\section*{Comments on the window error of an ellipsometer}

\paragraph{The line under comment.}
A beam enters a chamber through one window, reflects from an isotropic sample and leaves through a second window. Window $j$ has the small retardance $d_j$ (in radians), and its slow axis stands at the azimuth $t_j$ from the plane of incidence. The sample has $\rho=r_p/r_s=\tan\psi\,e^{i\Delta}$. To first order in $d_1$ and $d_2$, the ratio of the diagonal elements of the chamber's Jones matrix then shows
\begin{equation}
\delta\Delta = K,\qquad \delta\psi=0,\qquad K=d_1\cos 2t_1+d_2\cos 2t_2 .
\label{eq:claim}
\end{equation}
The comments below supply the premises, the steps and the part played by $\sin 2t_j$.

\paragraph{Comment 1: axes and signs.}
Fields vary as $e^{-i\omega t}$, so a longer optical path adds a positive phase. In each beam the unit vectors $p$, $s$ and the propagation direction form a right-handed set, with $p$ in the plane of incidence. Azimuths run from $p$ towards $s$. The retardance is the phase gained along the axis at $t_j$ minus the phase gained along the perpendicular axis, so $d_j>0$ makes the axis at $t_j$ the slow one.

With fields varying as $e^{+i\omega t}$, every Jones matrix is replaced by its complex conjugate. The same sample then has the ellipsometric phase $-\Delta$, and the same windows shift it by $-K$. This is the sign convention on which \eqref{eq:claim} depends.

Naming the slow axis or the fast axis makes no difference, provided $d_j$ follows the choice: $t_j\to t_j+\pi/2$ together with $d_j\to-d_j$ leaves $d_j\cos2t_j$ and $d_j\sin2t_j$ unchanged.

\paragraph{Comment 2: what a window is allowed to do.}
The premises are normal incidence on each window, a uniform retardance over the beam, no difference in transmission between the two axes, and no light reflected back and forth between the faces. A window is then a retarder multiplied by a common complex factor. That factor multiplies all four elements of the chamber matrix and cancels in every ratio used here, so it is dropped.

\paragraph{Comment 3: the window matrix in the $p$-$s$ basis.}
Rotate the field into the window's axes, apply the two phases, and rotate back:
\begin{equation}
W=\begin{pmatrix}\cos t&-\sin t\\ \sin t&\cos t\end{pmatrix}
\begin{pmatrix}e^{id/2}&0\\0&e^{-id/2}\end{pmatrix}
\begin{pmatrix}\cos t&\sin t\\-\sin t&\cos t\end{pmatrix}.
\end{equation}
The upper left element is $\cos^2t\,e^{id/2}+\sin^2t\,e^{-id/2}=\cos(d/2)+i\sin(d/2)\cos2t$. The lower right one follows by exchanging $\cos^2t$ and $\sin^2t$. Both off-diagonal elements are $\sin t\cos t\,(e^{id/2}-e^{-id/2})=i\sin(d/2)\sin2t$. Hence
\begin{equation}
W_j=\begin{pmatrix}a_j&b_j\\ b_j&a_j^*\end{pmatrix},\qquad
\begin{aligned}
a_j&=\cos\tfrac{d_j}{2}+i\sin\tfrac{d_j}{2}\cos2t_j,\\
b_j&=i\sin\tfrac{d_j}{2}\sin2t_j .
\end{aligned}
\label{eq:window}
\end{equation}
To first order, $a_j=1+\tfrac{i}{2}d_j\cos2t_j$ and $b_j=\tfrac{i}{2}d_j\sin2t_j$. The double angle expresses that a retarder turned by $\pi$ is the same retarder.

\paragraph{Comment 4: the product, element by element.}
The matrix nearest the source stands on the right. With $S=\mathrm{diag}(r_p,r_s)$ and $T=W_2SW_1$,
\begin{equation}
\begin{aligned}
T_{pp}&=r_p a_1a_2+r_s b_1b_2, & T_{ps}&=r_p a_2b_1+r_s a_1^*b_2,\\
T_{sp}&=r_p a_1b_2+r_s a_2^*b_1, & T_{ss}&=r_s a_1^*a_2^*+r_p b_1b_2 .
\end{aligned}
\label{eq:product}
\end{equation}
The first index names the outgoing component and the second the incoming one. The product $b_1b_2$ is of second order, because light must be converted twice to return to its own component. At first order it drops out, and
\begin{equation}
T_{pp}=r_p\left(1+\tfrac{i}{2}K\right),\qquad
T_{ss}=r_s\left(1-\tfrac{i}{2}K\right).
\end{equation}
Their ratio is
\begin{equation}
\rho'=\frac{T_{pp}}{T_{ss}}=\rho\,(1+iK).
\label{eq:ratio}
\end{equation}

\paragraph{Comment 5: from the ratio to the two angles.}
Taking the logarithm separates them, since $\ln\rho=\ln\tan\psi+i\Delta$. A small change therefore obeys
\begin{equation}
\delta\ln\rho=\frac{2\,\delta\psi}{\sin2\psi}+i\,\delta\Delta ,
\label{eq:angles}
\end{equation}
where $d(\ln\tan\psi)/d\psi=1/(\sin\psi\cos\psi)=2/\sin2\psi$ was used. Equation \eqref{eq:ratio} gives $\delta\ln\rho=iK$, which is purely imaginary. Comparing real and imaginary parts gives \eqref{eq:claim}. The step needs $r_p\neq0$ and $r_s\neq0$, for otherwise $\Delta$ is undefined.

\paragraph{Comment 6: why $\psi$ and $\Delta$ of the sample drop out of $K$.}
Write the entrance window as if it stood behind the sample: $SW_1=(SW_1S^{-1})S$. For the two parts of a weak retarder this gives
\begin{equation}
S\begin{pmatrix}1&0\\0&-1\end{pmatrix}S^{-1}=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
S\begin{pmatrix}0&1\\1&0\end{pmatrix}S^{-1}=\begin{pmatrix}0&\rho\\1/\rho&0\end{pmatrix}.
\end{equation}
The part with $\cos2t_1$ commutes with the sample and passes through unchanged. It then adds to the same part of the exit window. The part with $\sin2t_1$ is rescaled by the sample, but it stays off the diagonal. Hence $K$ contains no property of the sample, and exchanging the two windows leaves it unchanged.

\paragraph{Comment 7: the false conversion.}
An isotropic sample has no $p$-$s$ conversion, yet the chamber matrix has off-diagonal elements. Divided by $T_{ss}$, they are to first order
\begin{equation}
\begin{aligned}
x_{ps}&=\tfrac{i}{2}\left(\rho\,d_1\sin2t_1+d_2\sin2t_2\right),\\
x_{sp}&=\tfrac{i}{2}\left(d_1\sin2t_1+\rho\,d_2\sin2t_2\right).
\end{aligned}
\label{eq:false}
\end{equation}
If these are attributed to the sample, it appears anisotropic. If the sample is known to be isotropic and $\rho^2\neq1$, the two equations can be solved for the windows:
\begin{equation}
d_1\sin2t_1=\frac{-2i(\rho x_{ps}-x_{sp})}{\rho^2-1},\qquad
d_2\sin2t_2=\frac{-2i(\rho x_{sp}-x_{ps})}{\rho^2-1}.
\label{eq:solve}
\end{equation}
The measured $\rho'$ may replace $\rho$ here, because the difference changes the result at second order. The cosine parts enter the first-order matrix through their sum $K$, so that matrix does not separate them. A reference sample of known $\Delta$ gives $K$ by subtraction, and by Comment 6 the same $K$ applies to the next sample.

\paragraph{Comment 8: a single polarizer setting does not measure the diagonal ratio.}
Let a polarizer before the entrance window stand at azimuth $P$, with $0<|P|<\pi/2$, and let an ideal detector of polarization behind the exit window find $E_p/E_s$. For a diagonal chamber matrix $E_p/E_s=\rho\cot P$, so the reported value is $\rho_P=(E_p/E_s)\tan P$. With the true matrix,
\begin{equation}
\rho_P=\frac{T_{pp}\cos P+T_{ps}\sin P}{T_{sp}\cos P+T_{ss}\sin P}\tan P
=\rho'\,\frac{1+(T_{ps}/T_{pp})\tan P}{1+(T_{sp}/T_{ss})\cot P}.
\end{equation}
Inserting the first-order elements gives
\begin{equation}
\begin{aligned}
\ln\frac{\rho_P}{\rho}=iK&+\tfrac{i}{2}\tan P\left(d_1\sin2t_1+\frac{d_2\sin2t_2}{\rho}\right)\\
&-\tfrac{i}{2}\cot P\left(d_1\sin2t_1+\rho\,d_2\sin2t_2\right).
\end{aligned}
\label{eq:zone}
\end{equation}
The false conversion thus enters the reported angles at the same order as $K$. Its contribution is odd in $P$. The mean of the readings at $+P$ and $-P$ therefore restores \eqref{eq:claim} to first order, for $\Delta$ and for $\psi$.

\paragraph{Comment 9: the setting $P=\pi/4$.}
Here $\tan P=\cot P=1$, and the sine part of the entrance window cancels in \eqref{eq:zone}. What remains contains
\begin{equation}
\frac1\rho-\rho=2\cot2\psi\cos\Delta-\frac{2i\sin\Delta}{\sin2\psi},
\label{eq:rhodiff}
\end{equation}
which follows from $\cot\psi-\tan\psi=2\cot2\psi$ and $\cot\psi+\tan\psi=2/\sin2\psi$. With \eqref{eq:angles}, the single reading has the errors
\begin{equation}
\begin{aligned}
\delta\Delta&=K+d_2\sin2t_2\,\cot2\psi\cos\Delta,\\
\delta\psi&=\tfrac12 d_2\sin2t_2\,\sin\Delta .
\end{aligned}
\label{eq:single}
\end{equation}
At $P=-\pi/4$ the two terms with $\sin2t_2$ change sign. Independence of $\psi$ is therefore a property of the diagonal ratio and of the two-setting mean. A single reading lacks it unless the term with $\sin2t_2$ vanishes.

\paragraph{Comment 10: the next order.}
From \eqref{eq:product}, before any expansion,
\begin{equation}
\frac{\rho'}{\rho}=\frac{a_1a_2+b_1b_2/\rho}{a_1^*a_2^*+\rho\,b_1b_2}.
\end{equation}
For $|d_j|<\pi$ the phase of $a_j$ is $\arctan[\tan(d_j/2)\cos2t_j]$. This is odd in $d_j$ and equals $\tfrac12d_j\cos2t_j$ up to third order. The product $b_1b_2$ is $-\tfrac14d_1d_2\sin2t_1\sin2t_2$ up to fourth order. Through second order, therefore,
\begin{equation}
\ln\frac{\rho'}{\rho}=iK-\tfrac14d_1d_2\sin2t_1\sin2t_2\left(\frac1\rho-\rho\right).
\label{eq:second}
\end{equation}
With \eqref{eq:rhodiff} and \eqref{eq:angles} the second-order terms of the two angles are
\begin{equation}
\begin{aligned}
\delta\Delta^{(2)}&=\frac{d_1d_2}{2}\sin2t_1\sin2t_2\,\frac{\sin\Delta}{\sin2\psi},\\
\delta\psi^{(2)}&=-\frac{d_1d_2}{4}\sin2t_1\sin2t_2\,\cos2\psi\cos\Delta .
\end{aligned}
\label{eq:second2}
\end{equation}
The sample enters here. The expansion requires $|b_1b_2/\rho|$ and $|b_1b_2\,\rho|$ to be small compared with 1, which is a stronger demand than small $d_j$ when $\psi$ approaches 0 or $\pi/2$. If one window has $\sin2t_j=0$, then $b_1b_2=0$, the ratio $\rho'/\rho$ has modulus 1, and $\psi$ is unchanged at every order.

\paragraph{Comment 11: from a clamping stress to a retardance.}
Consider a cubic crystal window with a (001) face and a uniform uniaxial stress $\sigma$ in that face along the cube axis 1, tension being positive. Hooke's law reads
\begin{equation}
\begin{aligned}
\sigma&=C_{11}e_1+C_{12}(e_2+e_3),\\
0&=C_{11}e_2+C_{12}(e_1+e_3).
\end{aligned}
\end{equation}
Subtraction gives $e_1-e_2=\sigma/(C_{11}-C_{12})$. Let the impermeability $B_i=1/n_i^2$ change linearly with strain, with photoelastic coefficients obeying $p_{12}=p_{13}=p_{21}=p_{23}$ and $p_{11}=p_{22}$. Then $B_1-B_2=(p_{11}-p_{12})(e_1-e_2)$. Since $\delta B=-2\,\delta n/n^3$,
\begin{equation}
n_1-n_2=\frac{n^3}{2}\,\frac{(p_{12}-p_{11})\,\sigma}{C_{11}-C_{12}},\qquad
d=\frac{2\pi L}{\lambda}(n_1-n_2),
\label{eq:stress}
\end{equation}
for light of vacuum wavelength $\lambda$ crossing the thickness $L$ along axis 3. The azimuth $t$ is that of the stress axis.

\paragraph{Comment 12: numbers for ZnSe windows on an infrared process monitor.}
The monitor works at $\lambda=$ 10~$\mu$m, and each window is 3~mm thick. The compiled elastic constants of ZnSe are $C_{11}=$ 85.9~GPa and $C_{12}=$ 50.6~GPa (Oses 2018). The model neglects dispersion and sets $n^2$ equal to the compiled high-frequency dielectric constant 5.9 (Rakita 2019), so $n=$ 2.43. Assumed model parameters are $p_{12}-p_{11}=$ 0.1 and tensile clamping stresses of 0.2~MPa in the entrance window and 0.1~MPa in the exit window. The stress axes stand at $t_1=$ 15$^\circ$ and $t_2=$ 30$^\circ$. The sample has $\psi=$ 30$^\circ$ and $\Delta=$ 120$^\circ$.

Equation \eqref{eq:stress} gives index differences of 4.06 × 10⁻⁶ and 2.03 × 10⁻⁶. The remaining results, in degrees, are:

\begin{center}
\begin{tabular}{lr}
Retardance $d_1$ & 0.438\\
Retardance $d_2$ & 0.219\\
First-order shift $K$ of $\Delta$, from \eqref{eq:claim} & 0.489\\
Second-order term $\delta\Delta^{(2)}$, from \eqref{eq:second2} & 3.63 × 10⁻⁴\\
Shift of $\Delta$ from the unexpanded product & 0.490\\
Single reading at $P=\pi/4$: $\delta\Delta$, from \eqref{eq:single} & 0.435\\
Single reading at $P=-\pi/4$: $\delta\Delta$ & 0.544\\
Single reading at $P=\pi/4$: $\delta\psi$ & 0.0822
\end{tabular}
\end{center}

The mean of the two single readings of $\delta\Delta$ is $K$, while their errors in $\psi$ are opposite and cancel to first order. In this model, subtracting 0.489$^\circ$ from the two-setting mean of $\Delta$ removes the first-order window error.

How does the window error in $\Delta$ vary with the sample's $\psi$ when only one polarizer setting is read? The plot shows the first-order $\delta\Delta$ from \eqref{eq:single} at $P=\pi/4$ and $P=-\pi/4$, together with their mean $K$, for the same two windows and a fixed sample phase $\Delta=$ 120$^\circ$. The single readings agree with $K$ only at $\psi=\pi/4$ and depart from it in opposite directions on either side, while the mean stays constant.

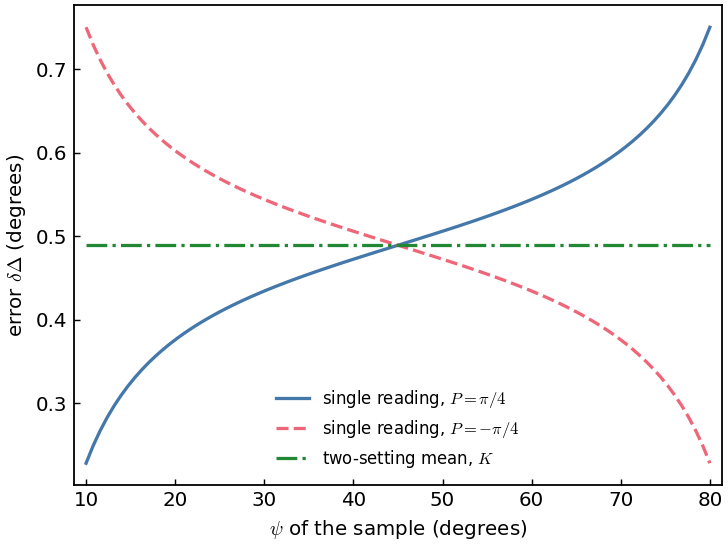

